# First- or second-order crossover from thermal hopping to tunnelling

## 1. Model and conventions

A particle of mass $m$, such as a hydrogen atom moving between two interstitial sites of a metal film, crosses a barrier $V(x)$. It can pass over the top by thermal activation or tunnel through at a lower energy. We determine the temperature at which tunnelling takes over, and whether the slope of the Arrhenius plot changes continuously there or jumps.

The premises are these:

1. The motion has one coordinate $x$, a constant mass and no friction.
2. The potential is smooth. It has a single maximum $V_b$ at $x=0$ and falls monotonically on each side to a parabolic minimum at $V=0$.
3. The particle is in thermal equilibrium in the starting well, and each crossing counts as a completed hop.
4. The hopping rate $k$ is taken to leading exponential order, in the semiclassical limit defined below.

Near the top we write

$$V(x)=V_b-\tfrac12 m\omega_b^2x^2+c_3x^3+c_4x^4+O(x^5),\qquad \omega_b>0. \tag{1}$$

Temperature is expressed as a time $\tau$, and the curvature of the top defines a reference time $\tau_0$ and a reference temperature $T_0$:

$$\tau=\frac{\hbar}{k_BT},\qquad \tau_0=\frac{2\pi}{\omega_b},\qquad T_0=\frac{\hbar\omega_b}{2\pi k_B}. \tag{2}$$

Cooling increases $\tau$, so $T<T_0$ means $\tau>\tau_0$. The semiclassical limit is $\hbar\to0$ at fixed $\tau$ and fixed potential. In this limit $-\hbar\ln k$ tends to an action $S(\tau)$, which we write as $k\sim e^{-S/\hbar}$. The apparent activation energy, the negative slope of the Arrhenius plot, is then

$$E_a=-\frac{d\ln k}{d(1/k_BT)}=\frac{dS}{d\tau}. \tag{3}$$

Classical hopping has $S=V_b\tau$ and $E_a=V_b$. The crossover temperature $T_c$ is the temperature below which $S$ drops under $V_b\tau$. The crossover is called **second order** (smooth) if $E_a$ is continuous at $T_c$, and **first order** (sharp) if $E_a$ jumps. Both terms refer to the limiting function $S(\tau)$.

Both derivations lead to the same combination of the coefficients in (1), for which we introduce two abbreviations:

$$g=c_4+\frac{5c_3^2}{2m\omega_b^2},\qquad \gamma=\frac{3g}{m^2\omega_b^4}. \tag{4}$$

The quantity $\gamma$ is an inverse energy and has the sign of $g$.

## 2. Route A: thermal average of the tunnelling probability

### The dominant energy

Label an energy $E$ below the top by its depth $\varepsilon=V_b-E$. To exponential order, the WKB transmission probability is $e^{-W/\hbar}$, where

$$W(\varepsilon)=2\int_{x_1}^{x_2}\sqrt{2m\,[V(x)-V_b+\varepsilon]}\;dx \tag{5}$$

and $x_1<0<x_2$ are the turning points at which the square root vanishes. Above the top the transmission is 1 to the same order.

The rate is proportional to the integral over $E$ of the transmission times the Boltzmann factor $e^{-E\tau/\hbar}$. Energies above the top contribute $e^{-V_b\tau/\hbar}$, the same exponential as $\varepsilon=0$. By Laplace's method, the largest value of the integrand fixes the exponent as $\hbar\to0$:

$$S(\tau)=V_b\tau+\min_{0\le\varepsilon\le V_b}\Delta(\varepsilon),\qquad \Delta(\varepsilon)=W(\varepsilon)-\tau\varepsilon. \tag{6}$$

Going deeper costs $W$ in transmission and gains $\tau\varepsilon$ in population. Call the minimising depth $\varepsilon_*$. It is either zero or a stationary point of $\Delta$, so its change with $\tau$ drops out of the derivative (3):

$$E_a=V_b-\varepsilon_*. \tag{7}$$

The order of the crossover is therefore decided by whether $\varepsilon_*$ leaves zero continuously or by a jump.

### The period in the inverted potential

Differentiate (5). The moving limits contribute nothing, because the integrand vanishes there, and we obtain

$$\frac{dW}{d\varepsilon}=2\int_{x_1}^{x_2}\frac{dx}{v}\equiv P(\varepsilon),\qquad v=\sqrt{\frac{2\,[V-V_b+\varepsilon]}{m}}. \tag{8}$$

Here $v$ is the speed of a classical particle of energy $-E$ in the inverted potential $-V$, where the barrier has become a well. Thus $P$ is the period of oscillation in that well. It diverges as $\varepsilon\to V_b$, because the turning points then approach the parabolic minima of $V$. Since $\Delta'=P-\tau$ and $\Delta''=P'$, an interior minimum of $\Delta$ requires

$$P(\varepsilon_*)=\tau,\qquad P'(\varepsilon_*)\ge0. \tag{9}$$

To find $P$ near the top, introduce a coordinate $y$, with the sign of $x$, in which the barrier is a parabola:

$$V_b-V(x)=\tfrac12m\omega_b^2y^2.$$

Insert (1) and the trial series $x=y+\alpha_2y^2+\alpha_3y^3+\dots$. The terms in $y^3$ and $y^4$ must cancel, which gives

$$m\omega_b^2\,\alpha_2=c_3,\qquad \tfrac12m\omega_b^2\,(\alpha_2^2+2\alpha_3)=3c_3\alpha_2+c_4.$$

The solution is $\alpha_2=c_3/(m\omega_b^2)$ and $\alpha_3=g/(m\omega_b^2)$, with $g$ as in (4).

The turning points lie at $y=\pm y_0$, where $\varepsilon=\tfrac12m\omega_b^2y_0^2$, and the speed is $v=\omega_b\sqrt{y_0^2-y^2}$. Substituting $y=y_0\sin\phi$ removes the square root from (8):

$$P=\frac{2}{\omega_b}\int_{-\pi/2}^{\pi/2}\left(1+2\alpha_2y_0\sin\phi+3\alpha_3y_0^2\sin^2\phi+\dots\right)d\phi.$$

Odd powers of $\sin\phi$ integrate to zero, and $\sin^2\phi$ averages to $1/2$. The relative change of the period is therefore $\tfrac32\alpha_3y_0^2$, or

$$P(\varepsilon)=\tau_0\left[1+\gamma\varepsilon+O(\varepsilon^2)\right]. \tag{10}$$

The period initially grows with depth if $g>0$ and initially shrinks if $g<0$.

### Locating the crossover

Because $W(0)=0$, the ratio $W/\varepsilon$ is the mean of the period over all depths down to $\varepsilon$:

$$\bar P(\varepsilon)=\frac{W(\varepsilon)}{\varepsilon}=\frac1\varepsilon\int_0^\varepsilon P(\varepsilon')\,d\varepsilon',\qquad \Delta=\varepsilon\,(\bar P-\tau).$$

Tunnelling beats classical hopping when $\Delta$ is negative at some depth, that is, when $\tau$ exceeds $\bar P$ somewhere. The crossover is thus at

$$\tau_c=\frac{\hbar}{k_BT_c}=\min_{0\le\varepsilon\le V_b}\bar P(\varepsilon). \tag{11}$$

Since $\bar P(0)=\tau_0$, we have $T_c\ge T_0$. For $g\ne0$ there are three cases.

**Case 1: $g>0$ and the period grows monotonically.** Then $\bar P>\tau_0$ at every nonzero depth, so $T_c=T_0$. For $\tau>\tau_0$ the equation $P=\tau$ has a single root, which moves continuously away from zero. The crossover is second order. Near $T_0$, equation (10) gives

$$\Delta\simeq-(\tau-\tau_0)\,\varepsilon+\tfrac12\gamma\tau_0\varepsilon^2,$$

with its minimum at $\varepsilon_*=(\tau-\tau_0)/(\gamma\tau_0)$. To leading order in $\tau-\tau_0$,

$$S=V_b\tau-\frac{(\tau-\tau_0)^2}{2\gamma\tau_0},\qquad E_a=V_b-\frac{\tau-\tau_0}{\gamma\tau_0}. \tag{12}$$

The slope of $S$ is continuous at $\tau_0$, and its second derivative jumps by $-1/(\gamma\tau_0)$.

**Case 2: $g<0$.** Now $\bar P\simeq\tau_0(1+\gamma\varepsilon/2)$ starts by falling, so its minimum is below $\tau_0$ and $T_c>T_0$. The derivative $\bar P'=(P-\bar P)/\varepsilon$ is positive near $\varepsilon=V_b$, where $P$ diverges. The minimum therefore lies at an interior depth $\varepsilon_c$, at which

$$P(\varepsilon_c)=\bar P(\varepsilon_c)=\tau_c. \tag{13}$$

If several depths share the lowest value of $\bar P$, take the largest of them. At $T_c$ the function $\Delta$ vanishes both at zero depth and at $\varepsilon_c$, and on further cooling the deep minimum wins. By (7), $E_a$ jumps from $V_b$ to $V_b-\varepsilon_c$. The crossover is first order.

**Case 3: $g>0$, but the period falls over some deeper interval.** If the fall pulls $\bar P$ below $\tau_0$, the argument of case 2 applies, and the crossover is first order at $T_c>T_0$. If the lowest value of $\bar P$ at nonzero depth equals $\tau_0$, the jump occurs at $T_0$ itself.

If instead $\bar P>\tau_0$ at every nonzero depth, the crossover at $T_0$ is second order and (12) holds. On further cooling, $\varepsilon_*$ tends to $V_b$, yet by (9) it cannot lie where $P'<0$. It must jump across that interval, so $E_a$ has a discontinuity below $T_0$, between two tunnelling regimes.

## 3. Route B: Fourier modes of the imaginary-time path

### The action and its pass

The thermal density matrix can be written as a path integral in imaginary time $s$. Its trace runs over closed paths, $x(s+\tau)=x(s)$, each weighted by $e^{-\mathcal S/\hbar}$ with the Euclidean action

$$\mathcal S[x]=\int_0^\tau\left[\tfrac12m\dot x^2+V(x)\right]ds. \tag{14}$$

The premise of this route is the instanton prescription. Consider continuous chains of closed paths that lead from the path resting in one well to the path resting in the other. Each chain has a largest action, and $S(\tau)$ is the least of these maxima. The path at which it is reached is a stationary point of (14), which we call the lowest pass.

The static path $x(s)=0$ is stationary at every temperature and has the classical action $V_b\tau$. We examine the paths near it.

### The mode that goes soft

With $\Omega=2\pi/\tau$, expand a closed path as

$$x(s)=q+A\cos\Omega s+\sum_{n\ge2}\left(a_n\cos n\Omega s+b_n\sin n\Omega s\right).$$

A shift of $s$ leaves the action unchanged, and we have used this freedom to remove the term in $\sin\Omega s$. To second order in the amplitudes,

$$\frac{\mathcal S}{\tau}-V_b=-\frac{m\omega_b^2}{2}q^2+\frac m4(\Omega^2-\omega_b^2)A^2+\frac m4\sum_{n\ge2}(n^2\Omega^2-\omega_b^2)(a_n^2+b_n^2). \tag{15}$$

The mean position $q$ has a negative coefficient and is the direction that leads across the pass. For $T>T_0$ we have $\Omega>\omega_b$, so all other coefficients are positive and the static path is a pass. At $T_0$ the coefficient of $A^2$ changes sign. Terms of fourth order in $A$ then decide what happens.

### Eliminating the other modes

Count $\Omega^2-\omega_b^2$ as being of order $A^2$. The cubic term of (1) exerts a force proportional to $A^2\cos^2\Omega s$, which contains a constant and a second harmonic. It therefore drives $q$ and $a_2$ at order $A^2$. The remaining modes are driven at order $A^3$ or higher, if at all, and enter the action at order $A^6$ or higher.

The averages over one period that we need are

$$\langle\cos^2\Omega s\rangle=\tfrac12,\qquad\langle\cos^2\Omega s\,\cos2\Omega s\rangle=\tfrac14,\qquad\langle\cos^4\Omega s\rangle=\tfrac38.$$

Through order $A^4$ they give $\langle x^3\rangle=\tfrac32A^2q+\tfrac34A^2a_2$ and $\langle x^4\rangle=\tfrac38A^4$. The action becomes

$$\begin{aligned}\frac{\mathcal S}{\tau}-V_b={}&\frac m4(\Omega^2-\omega_b^2)A^2+\frac38c_4A^4\\&-\frac{m\omega_b^2}{2}q^2+\frac32c_3A^2q\\&+\frac m4(4\Omega^2-\omega_b^2)a_2^2+\frac34c_3A^2a_2.\end{aligned} \tag{16}$$

In the last line we may set $\Omega=\omega_b$, since the difference is of order $A^6$. The action has a maximum in $q$ and a minimum in $a_2$, at

$$q=\frac{3c_3A^2}{2m\omega_b^2},\qquad a_2=-\frac{c_3A^2}{2m\omega_b^2}. \tag{17}$$

At these values the second line of (16) equals $\tfrac98c_3^2A^4/(m\omega_b^2)$, and the third equals $-\tfrac{3}{16}c_3^2A^4/(m\omega_b^2)$. The total coefficient of $A^4$ is

$$\frac38c_4+\frac{15}{16}\frac{c_3^2}{m\omega_b^2}=\frac38\,g.$$

What remains is a function of the single amplitude $A$:

$$\frac{\mathcal S}{\tau}=V_b+\frac m4(\Omega^2-\omega_b^2)A^2+\frac38\,gA^4+O(A^6). \tag{18}$$

Besides $A=0$, it has a stationary point at

$$A^2=\frac{m(\omega_b^2-\Omega^2)}{3g},\qquad\frac{\mathcal S}{\tau}=V_b-\frac{m^2(\omega_b^2-\Omega^2)^2}{24g}. \tag{19}$$

### Positive $g$: the pass moves continuously

For $g>0$, the solution (19) exists below $T_0$. It is a minimum along $A$, so it is a pass, and its action is lower than that of the static path. Its amplitude grows from zero as $\sqrt{T_0-T}$. Inserting $\omega_b^2-\Omega^2\simeq2\omega_b^2(\tau-\tau_0)/\tau_0$ gives

$$\mathcal S=V_b\tau-\frac{m^2\omega_b^4}{6g\,\tau_0}(\tau-\tau_0)^2. \tag{20}$$

Provided that no distant pass lies lower, this is $S(\tau)$, and the crossover at $T_0$ is second order. By the definition of $\gamma$ in (4), equation (20) coincides with (12), including its coefficient.

### Negative $g$: a distant pass takes over

For $g<0$, the solution (19) exists above $T_0$. It is a maximum along $A$ as well as along $q$, and its action exceeds $V_b\tau$, so it does not set the rate.

We can nevertheless build a chain that bypasses the static path. At $T=T_0$, fix a small $A$, take $a_2$ from (17), and move $q$ through a small interval around zero. By (18), the largest action met on the way is $V_b\tau_0+\tfrac38g\tau_0A^4$ to leading order, which is below $V_b\tau_0$.

At each end of the interval, reduce $A$ and $a_2$ to zero. If $A$ was chosen small enough, the negative term in $q^2$ keeps the action below $V_b\tau_0$ during this step. Paths at rest then lead down into the two wells.

The whole chain lies below the classical action at $T_0$. By continuity, the same chain lies below $V_b\tau$ at slightly higher temperatures. Hence $T_c>T_0$.

At $T_c$ no coefficient in (15) vanishes, so the static path is an isolated stationary point. The path that takes over must therefore have a finite amplitude. For a stationary path, the Hamilton–Jacobi relation gives $d\mathcal S/d\tau=V-\tfrac12m\dot x^2$, which is constant along the path. Evaluated at a turning point, it is a value of $V$ away from the top and so is less than $V_b$. Thus $E_a$ jumps, and the crossover is first order.

## 4. The result and what each route assumes

Under the premises of section 1, the local condition for a second-order crossover is

$$\boxed{\,c_4+\frac{5c_3^2}{2m\omega_b^2}>0\,}$$

If it holds and the period in the inverted potential grows monotonically with depth, the crossover is smooth and occurs at $T_0$. If the inequality is reversed, the crossover is sharp and occurs at a temperature above $T_0$. For $g=0$, terms beyond this order decide.

The cubic coefficient enters as a square, so skewing the top in either direction raises $g$. A negative $g$ requires a negative $c_4$. For a symmetric barrier this describes a flat top, with flanks that fall faster than the parabola fitted at the maximum.

**Route A** assumes that the rate is a Boltzmann average of one-dimensional transmission probabilities over a continuum of energies. It takes the WKB exponent for the transmission, which presupposes a conserved energy during the crossing, and it evaluates the average by Laplace's method. It uses $V(x)$ over the whole barrier. In return it gives $T_c$ through (11), the size of the jump, and the possibilities of case 3.

**Route B** assumes that the rate exponent is the action of the lowest pass among closed paths. It uses neither a transmission probability nor the period function. Its calculation needs the coefficients in (1), a small amplitude $A$ and a temperature near $T_0$. For $g<0$ it shows that the crossover is sharp and lies above $T_0$, without locating it. For $g>0$ it needs the further premise that no distant pass lies lower. In route A, the corresponding condition is $\bar P>\tau_0$ at every nonzero depth.

**Both routes** take the limit $\hbar\to0$ at fixed $\tau$. Their conclusions concern the exponent of the rate, and neither determines its prefactor.

## 5. Example: hydrogen on a flat-topped lattice barrier

Consider a model of hydrogen diffusing between interstitial sites in a metal, such as a palladium contact film. The shape and parameters of the barrier are assumed, so the results belong to the model and are not properties of palladium. For sites a distance $L$ apart, take

$$V=V_b\cos^2\theta\,(1+\kappa\sin^2\theta),\qquad\theta=\frac{\pi x}{L},\qquad0\le\kappa<1. \tag{21}$$

Raising $\kappa$ flattens the top at fixed height. Expanding about $x=0$ gives $c_3=0$ and

$$m\omega_b^2=\frac{2\pi^2(1-\kappa)V_b}{L^2},\qquad c_4=\frac{\pi^4(1-4\kappa)V_b}{3L^4},\qquad\gamma=\frac{1-4\kappa}{4(1-\kappa)^2V_b}. \tag{22}$$

The crossover is therefore first order for $\kappa>1/4$.

To settle the remaining range we need the full period. Put $u=\varepsilon/V_b$ and $t=\tan\theta$. Equation (8) becomes

$$\frac{P}{\tau_0}=\frac{\sqrt{1-\kappa}}{\pi}\int_{-t_1}^{t_1}\frac{dt}{\sqrt{(t_1^2-t^2)\,[(1-u)t^2+D-2B]}},$$

where

$$D=\sqrt{(1-\kappa)^2+4\kappa u},\qquad B=\frac{D-1+\kappa+2u}{4},\qquad t_1^2=\frac{2B}{1-u}.$$

The substitution $t=t_1\cos\phi$ then gives

$$\frac{P}{\tau_0}=\frac{2\sqrt{1-\kappa}}{\pi}\int_0^{\pi/2}\frac{d\phi}{\sqrt{D-B+B\cos2\phi}}=\frac2\pi\sqrt{\frac{1-\kappa}{D}}\;K\!\left(\frac{2B}{D}\right), \tag{23}$$

with the complete elliptic integral $K(\mu)=\int_0^{\pi/2}(1-\mu\sin^2\phi)^{-1/2}d\phi$.

For $\kappa\le1/4$ we have $D\ge1-\kappa\ge3\kappa$, so $d(D-B)/du=3\kappa/(2D)-1/2$ is not positive. Meanwhile $B$ grows with $u$. Lowering $D-B$ raises the integral in (23). Raising $B$ at fixed $D-B$ raises it too, because $\cos2\phi$ takes opposite values in pairs and the inverse square root is convex. The period thus grows monotonically, and the crossover is smooth throughout $\kappa\le1/4$.

Take the hydrogen mass as 1.008 amu, an assumed height $V_b$ of 250 meV and an assumed site spacing $L$ of 0.2 nm. We compare two assumed shapes: a rounded top with $\kappa$ = 0.1 and a flat top with $\kappa$ = 0.6. For the flat top, (13) and (23) give $\varepsilon_c/V_b$ = 0.671 and $\tau_c/\tau_0$ = 0.838. Below $T_c$, the activation energies follow from (7) and (9).

The period (23), plotted against depth, rises steadily from $\tau_0$ for the rounded top ($\kappa$ = 0.1), but for the flat top ($\kappa$ = 0.6) it first dips below $\tau_0$. The horizontal line at $\tau_c/\tau_0$ = 0.838 cuts the flat-top curve so that, between zero depth and $\varepsilon_c$, the areas above and below the line are equal, as (13) requires. At $T_c$ the dominant depth therefore jumps across the dip, from zero to the vertical line at $\varepsilon_c/V_b$ = 0.671, whereas for the rounded top it moves continuously away from zero on cooling.

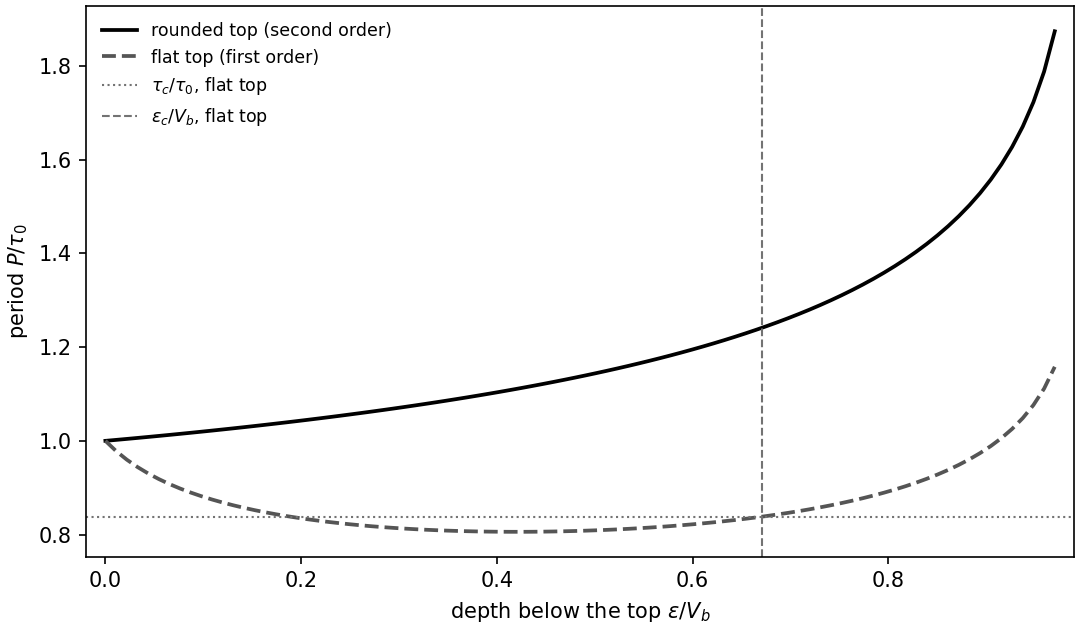

| Quantity | Rounded top | Flat top |
|---|---|---|
| $\hbar\omega_b$ (meV) | 67.9 | 45.2 |
| $\gamma$ (1/eV) | 0.741 | −8.75 |
| Order of the crossover | second | first |
| $T_0$ (K) | 125 | 83.6 |
| $T_c$ (K) | 125 | 99.7 |
| $V_b/k_BT_c$ | 23.1 | 29.1 |
| $E_a$ just above $T_c$ (meV) | 250 | 250 |
| $E_a$ just below $T_c$ (meV) | 250 | 82.2 |
| $E_a$ at 0.99 $T_c$ (meV) | 237 | 75.3 |
| $E_a$ at 0.9 $T_c$ (meV) | 145 | 36.5 |

The two barriers have the same height and hence the same Arrhenius slope at high temperature. For the rounded top, the Arrhenius plot bends away from that line continuously at $T_0$. For the flat top it has a corner, at which the activation energy drops by 168 meV.

That corner lies 16.1 K above the temperature $T_0$ obtained from the curvature of the top. At $T_0$ itself, tunnelling already dominates on the flat-topped barrier: by (6), the exponent $S/\hbar$ is smaller by 4.63 than the classical value $V_b/k_BT_0$ = 34.7.